Atoms land on a surface and diffuse until islands capture them. Two explanations of how the islands grow are to be tested: either every island captures at the same rate ($C=1$), or larger ones capture faster, here by the assumed law $C=(1+u)/2$. $C$ is the capture rate divided by its average over islands, and $u$ is island size over mean size $S$. Both give the same number of islands, so the test must look at sizes. The curves come from rate equations for late growth, with no merging and no randomness in capture; $\theta$ is the deposited amount.

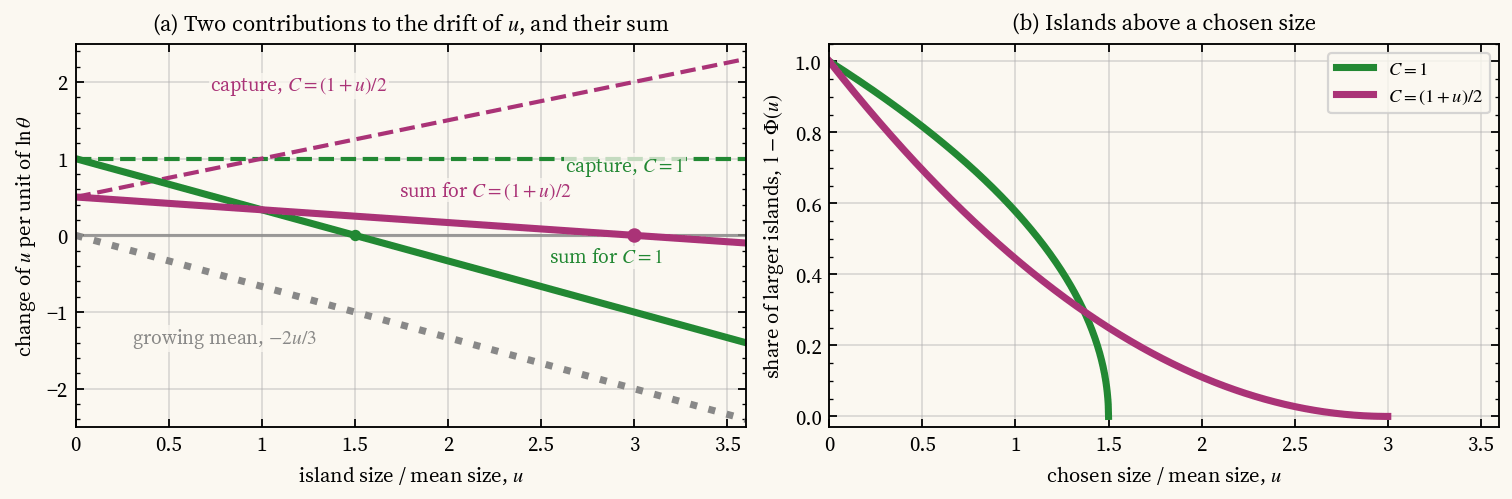

**1. You may count the islands above one chosen size. Which size separates the explanations best, and which is useless?**

The useless choice is where the curves in (b) cross: both predict the same share. The widest vertical gap is at $u=1.5$, where green reaches zero while magenta still has a sizeable share. Panel (a) shows why green ends there. Its solid line passes through zero, so capture only just keeps pace with the growing mean, and no island gets further ahead.

**2. Captures are random events, which blurs the green edge. How large must the mean island be if you count above $u=2$ instead?**

With $C=1$, an island at the edge has gained about $1.5S$ atoms, with a scatter of $\sqrt{1.5S}$. In units of $u$ this is $\sqrt{1.5/S}$. To keep the threshold three scatters beyond the edge, require

$$3\sqrt{1.5/S}\le 0.5,\qquad S\ge 54 .$$

The price is a smaller signal: magenta at $u=2$ is down to about 0.11. Among 100 islands that still means about 11, against practically none.

**3. You find those 11 islands. But merging could also have made them, with capture independent of size. What measurement decides?**

Film the growth and check which of the 11 have ever merged. With $C=1$ the solid line in (a) is negative beyond $u=1.5$, so capture alone cannot carry islands to $u=2$. Merging makes the mean grow faster still, which only lowers that limit. If most of the 11 never merged, larger islands must have captured faster. If all have merged, faster capture is not needed to explain them.

**4. Suppose they never merged. Did they capture faster because they were large, or grow large because they had more room?**

Compare unmerged islands at $u=0.5$ and $u=1.5$ that have the same, average room: the area nearer to that island than to any other. If size itself sets the magenta law, its dashed line in (a) gives the gain: height times $S$ times the increase in $\ln\theta$. The heights differ by 0.5. For $S=54$ and 10 % more deposit, the larger islands gain $0.5\times54\ln1.1\approx2.6$ atoms more.

If only room matters, both groups gain about 5.1 atoms. With 25 islands in each, random arrivals scatter the difference of the averages by $\sqrt{(5.1+5.1)/25}\approx0.6$ atoms, a quarter of the predicted gap.